\section{The product of resistivity and mean free path}

The resistivity $\rho$ of a metal depends on how often its carriers scatter. The product of $\rho$ and the mean free path $\lambda$ does not, under the premises below. For a cubic metallic silicide with a uniform mean free path,
\begin{equation}
\rho\lambda=\frac{12\pi^3\hbar}{e^2S_F},
\label{eq:result}
\end{equation}
where $S_F$ is the total area of the Fermi surface in $k$-space. A calculated band structure supplies $S_F$, a resistivity measurement supplies $\rho$, and the equation then gives $\lambda$.

\subsection{Premises and conventions}

The elementary charge $e$ is positive, so an electron carries $-e$. The band energies are $\varepsilon_b(\mathbf k)$, and the velocity of a state is $\mathbf v=\nabla_{\mathbf k}\varepsilon_b/\hbar$. The derivation uses these premises:

\begin{enumerate}
\item The silicide is a uniform crystal with cubic point symmetry. There is no magnetic field and no temperature gradient.
\item Each band state holds two electrons, one per spin. The area $S_F$ counts each spin-degenerate sheet once. It includes all sheets and all equivalent pockets in one Brillouin zone, but no part of the zone boundary itself.
\item The semiclassical Boltzmann equation holds, with the collision term $-\delta f/\tau(\mathbf k)$. The current is taken to first order in the electric field $\boldsymbol{\mathcal E}$.
\item The length $\lambda=|\mathbf v|\tau$ has one value on all sheets at a given energy. The velocity is nonzero on these sheets.
\item Let $S(\varepsilon)$ be the area of the surface of constant energy $\varepsilon$. Within the thermal window around the chemical potential $\mu$, the product $\lambda(\varepsilon)S(\varepsilon)$ is represented by its tangent at $\mu$, and contributions from outside the window are dropped.
\end{enumerate}

The symbols $\lambda$ and $S_F$ without an argument mean the values at $\varepsilon=\mu$. The fourth premise makes the mean free path uniform, not the scattering time. A state with a higher speed then has a shorter $\tau=\lambda/|\mathbf v|$.

\subsection{Step 1: the change in occupation}

The field changes the wavevector of an electron at the rate
\begin{equation}
\dot{\mathbf k}=-\frac{e\boldsymbol{\mathcal E}}{\hbar}.
\end{equation}
Write the occupation as $f=f_0+\delta f$, where
\begin{equation}
f_0(\varepsilon)=\frac{1}{e^{(\varepsilon-\mu)/k_BT}+1}.
\end{equation}
In a steady and uniform state, the drift in $k$-space balances the collisions:
\begin{equation}
-\frac{e}{\hbar}\boldsymbol{\mathcal E}\cdot\nabla_{\mathbf k}f=-\frac{\delta f}{\tau}.
\end{equation}
Since $\delta f$ is itself of first order in the field, its gradient would contribute a second-order term on the left. To first order, $f$ is therefore replaced there by $f_0$. The chain rule gives
\begin{equation}
\nabla_{\mathbf k}f_0=\hbar\mathbf v\,\frac{\partial f_0}{\partial\varepsilon},
\end{equation}
and hence
\begin{equation}
\delta f=-e\tau\,(\boldsymbol{\mathcal E}\cdot\mathbf v)
\left(-\frac{\partial f_0}{\partial\varepsilon}\right).
\label{eq:deltaf}
\end{equation}
The bracket is positive. States moving along the field lose electrons, and states moving against it gain them, as the negative charge requires.

\subsection{Step 2: from occupation to conductivity}

The density of states in $k$-space, per unit crystal volume and with both spins, is $2/(2\pi)^3=1/(4\pi^3)$. The current density is therefore
\begin{equation}
\mathbf j=-\frac{e}{4\pi^3}\sum_b\int\mathbf v f\,d^3k.
\end{equation}
The equilibrium part vanishes. To see this, choose a function $G$ with $dG/d\varepsilon=f_0$. Then $\mathbf v f_0=\nabla_{\mathbf k}G(\varepsilon_b)/\hbar$. This is the gradient of a periodic function, and its integral over one Brillouin zone is zero.

Insert Eq.~\eqref{eq:deltaf} into what remains. The two minus signs cancel, and $j_i=\sum_j\sigma_{ij}\mathcal E_j$ with
\begin{equation}
\sigma_{ij}=\frac{e^2}{4\pi^3}\sum_b\int
\tau v_iv_j\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d^3k.
\label{eq:sigmavolume}
\end{equation}
The charge enters as a square and the velocity enters twice. Electron-like and hole-like sheets thus both add to the conductivity.

\subsection{Step 3: from volume to surface}

Divide $k$-space into thin shells between the surfaces of energy $\varepsilon$ and $\varepsilon+d\varepsilon$. The energy changes along the surface normal at the rate $|\nabla_{\mathbf k}\varepsilon|=\hbar|\mathbf v|$, so the shell has the local thickness
\begin{equation}
dk_\perp=\frac{d\varepsilon}{\hbar|\mathbf v|}.
\end{equation}
A surface element $dS$ therefore belongs to the volume
\begin{equation}
d^3k=\frac{dS\,d\varepsilon}{\hbar|\mathbf v|}.
\end{equation}
Let $\mathbf n=\mathbf v/|\mathbf v|$ be the unit normal. The kinetic factor becomes
\begin{equation}
\frac{\tau v_iv_j}{|\mathbf v|}
=\tau|\mathbf v|\,n_in_j=\lambda n_in_j.
\label{eq:cancel}
\end{equation}
The speed and the scattering time now appear together as one length. With this replacement, Eq.~\eqref{eq:sigmavolume} reads
\begin{equation}
\sigma_{ij}=\frac{e^2}{4\pi^3\hbar}\int d\varepsilon
\left(-\frac{\partial f_0}{\partial\varepsilon}\right)
\lambda(\varepsilon)M_{ij}(\varepsilon),
\qquad
M_{ij}=\oint n_in_j\,dS.
\label{eq:sigmasurface}
\end{equation}
The surface integral runs over all sheets at energy $\varepsilon$.

\subsection{Step 4: cubic symmetry gives the factor one third}

A symmetry rotation of the crystal maps the complete constant-energy surface onto itself. It preserves areas and rotates the normals, so it must leave the tensor $M_{ij}$ unchanged.

Every cubic point group contains twofold rotations about the three cube axes. The rotation about $z$ changes the signs of $n_x$ and $n_y$ and keeps $n_z$. It turns $M_{xz}$ into $-M_{xz}$ and $M_{yz}$ into $-M_{yz}$, so both vanish. The rotation about $x$ removes $M_{xy}$ in the same way.

Every cubic point group also contains a threefold rotation about a body diagonal. It permutes $x$, $y$ and $z$ cyclically, and this makes the three diagonal elements equal. Their sum follows from $\mathbf n\cdot\mathbf n=1$:
\begin{equation}
M_{xx}+M_{yy}+M_{zz}=\oint dS=S(\varepsilon).
\end{equation}
Therefore
\begin{equation}
M_{ij}=\frac{S(\varepsilon)}{3}\,\delta_{ij}.
\label{eq:third}
\end{equation}
The sheets need not be spheres. A single pocket may even be elongated, provided that the sum includes all of its symmetry partners.

\subsection{Step 5: the thermal average}

By Eq.~\eqref{eq:third}, the conductivity is a scalar:
\begin{equation}
\sigma=\frac{e^2}{12\pi^3\hbar}\int d\varepsilon
\left(-\frac{\partial f_0}{\partial\varepsilon}\right)
\lambda(\varepsilon)S(\varepsilon).
\end{equation}
With $y=(\varepsilon-\mu)/k_BT$, the thermal weight is
\begin{equation}
-\frac{\partial f_0}{\partial\varepsilon}
=\frac{1}{4k_BT\cosh^2(y/2)}.
\end{equation}
It is even in $y$, and its integral over all energies is 1. Its half-height points satisfy $\cosh^2(y/2)=2$, which gives the full width at half maximum
\begin{equation}
\Delta\varepsilon=4k_BT\,\operatorname{arcosh}\sqrt2.
\label{eq:width}
\end{equation}
The fifth premise replaces $\lambda(\varepsilon)S(\varepsilon)$ by a constant $\lambda S_F$ plus a term proportional to $\varepsilon-\mu$. The linear term is odd about $\mu$ and integrates to zero against the even weight. The constant term leaves
\begin{equation}
\sigma=\frac{e^2\lambda S_F}{12\pi^3\hbar}.
\label{eq:sigma}
\end{equation}
Since $\rho=1/\sigma$, multiplication by $\lambda$ gives Eq.~\eqref{eq:result}. With $h=2\pi\hbar$, the same result is
\begin{equation}
\rho\lambda=\frac{6\pi^2}{S_F}\,\frac{h}{e^2}.
\end{equation}
The quotient $h/e^2$ is a resistance and $1/S_F$ is an area in real space. Their product has the unit $\Omega\,\mathrm{m}^2$, as a resistivity times a length must.

\subsection{Check with one parabolic sheet}

Take one band with effective mass $m^*$ and a spherical Fermi surface of radius $k_F$. Its carrier density, speed and area are
\begin{equation}
n=\frac{k_F^3}{3\pi^2},\qquad
|\mathbf v|=\frac{\hbar k_F}{m^*},\qquad
S_F=4\pi k_F^2.
\end{equation}
Insert the area and $\lambda=\hbar k_F\tau/m^*$ into Eq.~\eqref{eq:sigma}:
\begin{equation}
\sigma=\frac{e^2k_F^2}{3\pi^2\hbar}\,\frac{\hbar k_F\tau}{m^*}
=\frac{ne^2\tau}{m^*}.
\end{equation}
This is the Drude conductivity. In the product $\rho\lambda$, both $\tau$ and $m^*$ cancel, and the radius of the sphere remains.

\subsection{What the result means for a silicide}

\paragraph{Carrier density alone is not enough.}
Suppose that a total carrier density $n$ is divided equally among $N$ spherical sheets. Each sheet has the radius $(3\pi^2n/N)^{1/3}$, so the total area is
\begin{equation}
S_F=4\pi N^{1/3}(3\pi^2n)^{2/3}.
\end{equation}
At fixed $n$, the product $\rho\lambda$ is proportional to $N^{-1/3}$. If a silicide with several sheets is treated as a metal with one sphere of the same total density, $S_F$ comes out too small. The mean free path inferred from a given resistivity is then too long by the factor $N^{1/3}$.

One, three and eight equal spherical sheets are compared at the same total carrier density $n$, with $\rho\lambda$ plotted against $n$ on logarithmic axes. The product falls with density along parallel lines, and at every density its value for eight sheets is half that for one.

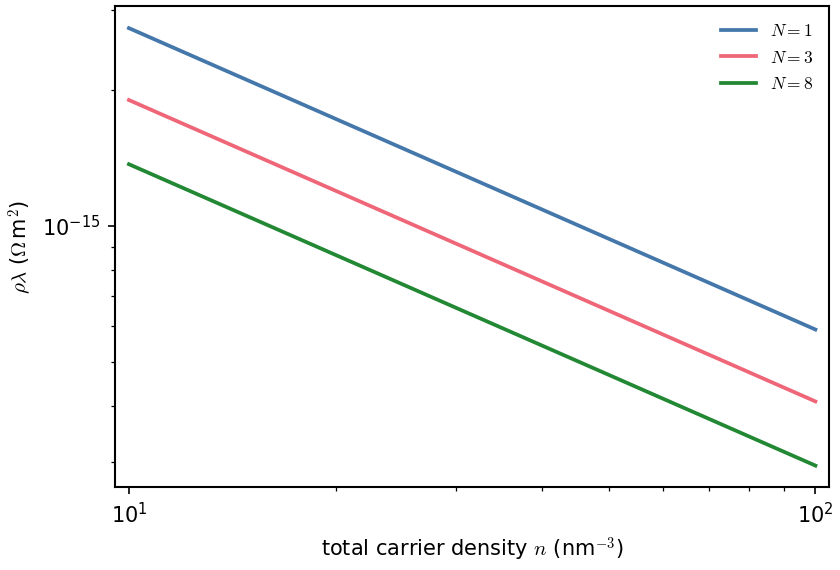

\paragraph{Spin must be counted once.}
The prefactor of Eq.~\eqref{eq:sigma} already contains the two spins. If a band-structure program lists spin-up and spin-down sheets separately, the sum of all listed areas is $2S_F$. Either halve that sum before using Eq.~\eqref{eq:result}, or replace $12\pi^3$ by $24\pi^3$.

\paragraph{The mean free path may vary over the surface.}
Let $\lambda(\mathbf k)$ differ from point to point but keep the cubic symmetry of the crystal. The argument of Step 4 then applies to $\oint\lambda n_in_j\,dS$, whose diagonal elements are each one third of $\oint\lambda\,dS$. Define the area average
\begin{equation}
\langle\lambda\rangle=\frac{1}{S_F}\oint\lambda(\mathbf k)\,dS.
\end{equation}
With the tangent premise now applied to $\oint\lambda\,dS$ as a function of energy, the result becomes
\begin{equation}
\rho\langle\lambda\rangle=\frac{12\pi^3\hbar}{e^2S_F}.
\end{equation}
A uniform scattering time is one such case. It gives $\langle\lambda\rangle=\tau\langle|\mathbf v|\rangle$, with the speed averaged over area in the same way.

\paragraph{Two films can be compared without a new band calculation.}
If two films satisfy the premises and share the same $S_F$, then $\rho_1\lambda_1=\rho_2\lambda_2$. A film with twice the resistivity has half the mean free path. The cause of the additional scattering does not enter this ratio.

\subsection{Area of a warped sheet}

The remaining task is to find $S_F$. Consider a closed sheet around the zone centre that each ray from the centre crosses once. Describe it by its radius $K(\theta,\varphi)$ in spherical coordinates, with unit vectors $\hat{\mathbf r}$, $\hat{\boldsymbol\theta}$ and $\hat{\boldsymbol\varphi}$. Subscripts on $K$ denote derivatives. The position $\mathbf k=K\hat{\mathbf r}$ has the tangent vectors
\begin{equation}
\mathbf k_\theta=K_\theta\hat{\mathbf r}+K\hat{\boldsymbol\theta},
\qquad
\mathbf k_\varphi=K_\varphi\hat{\mathbf r}
+K\sin\theta\,\hat{\boldsymbol\varphi}.
\end{equation}
Their cross product is normal to the sheet:
\begin{equation}
\mathbf k_\theta\times\mathbf k_\varphi
=K^2\sin\theta\,\hat{\mathbf r}
-KK_\theta\sin\theta\,\hat{\boldsymbol\theta}
-KK_\varphi\hat{\boldsymbol\varphi}.
\end{equation}
Its length is the area per $d\theta\,d\varphi$, so
\begin{equation}
S=\int_0^{2\pi}\!d\varphi\int_0^\pi\!d\theta\;
K\sqrt{(K^2+K_\theta^2)\sin^2\theta+K_\varphi^2}.
\label{eq:area}
\end{equation}
For a sphere the derivatives vanish, and the integral returns $4\pi K^2$.

\subsection{Numerical illustration: a model cubic silicide at room temperature}

Consider a model silicide of the CoSi$_2$ kind at 300 K, with a face-centred cubic lattice and three Fermi-surface sheets around the zone centre. All material parameters in this example are assumed, so the results belong to the model and are not data for CoSi$_2$. The model also adopts the five premises above.

The assumed lattice parameter is $a=$ 0.54 nm. Sheets 1 and 2 are spheres with assumed radii $k_1=$ 4 nm$^{-1}$ and $k_2=$ 6 nm$^{-1}$. Sheet 3 is warped:
\begin{equation}
K=k_3\left[1+w\left(u_x^4+u_y^4+u_z^4-\frac35\right)\right].
\end{equation}
Here $u_x$, $u_y$ and $u_z$ are the components of $\hat{\mathbf r}$. The assumed parameters are $k_3=$ 7 nm$^{-1}$ and $w=$ 0.3. The assumed resistivity at this temperature is $\rho=$ 1.5 × 10⁻⁷ $\Omega\,$m.

\paragraph{Do the sheets fit?}
The squares $u_x^2$, $u_y^2$ and $u_z^2$ are nonnegative and add to 1. The sum of the fourth powers therefore lies between $1/3$, on the body diagonals, and 1, on the cube axes. The radius of sheet 3 ranges from 6.44 to 7.84 nm$^{-1}$. Its smallest radius exceeds $k_2$, so the sheets do not touch.

The shortest reciprocal lattice vectors have length $2\pi\sqrt3/a$. The nearest zone face is half that length from the centre, at 10.1 nm$^{-1}$. This exceeds the largest radius of sheet 3, so all three sheets are closed inside the zone.

\paragraph{Thermal window.}
Equation~\eqref{eq:width} gives a full width of 91.1 meV. The tangent premise is applied to the model over the window around $\mu$ set by this thermal weight.

\paragraph{Area.}
The spheres have areas $4\pi k_1^2$ and $4\pi k_2^2$, and Eq.~\eqref{eq:area} gives the area of sheet 3. Each sheet has cubic symmetry by itself. With a common $\lambda$, its share of the conductivity therefore equals its share of the area.

\begin{center}
\begin{tabular}{lrr}
\hline
Sheet & Area (nm$^{-2}$) & Share of $\sigma$ (\%)\\
\hline
1 & 201 & 15.6\\
2 & 452 & 35.1\\
3 & 634 & 49.2\\
\hline
\end{tabular}
\end{center}

The total area is $S_F=$ 1287 nm$^{-2}$.

\paragraph{Product and mean free path.}
Equation~\eqref{eq:result} gives
\[
\rho\lambda=\frac{12\pi^3\hbar}{e^2S_F},
\]
which is 1.19 × 10⁻¹⁵ $\Omega\,\mathrm m^2$ for this surface. Division by the assumed resistivity gives the mean free path of the model silicide, $\lambda=$ 7.92 nm.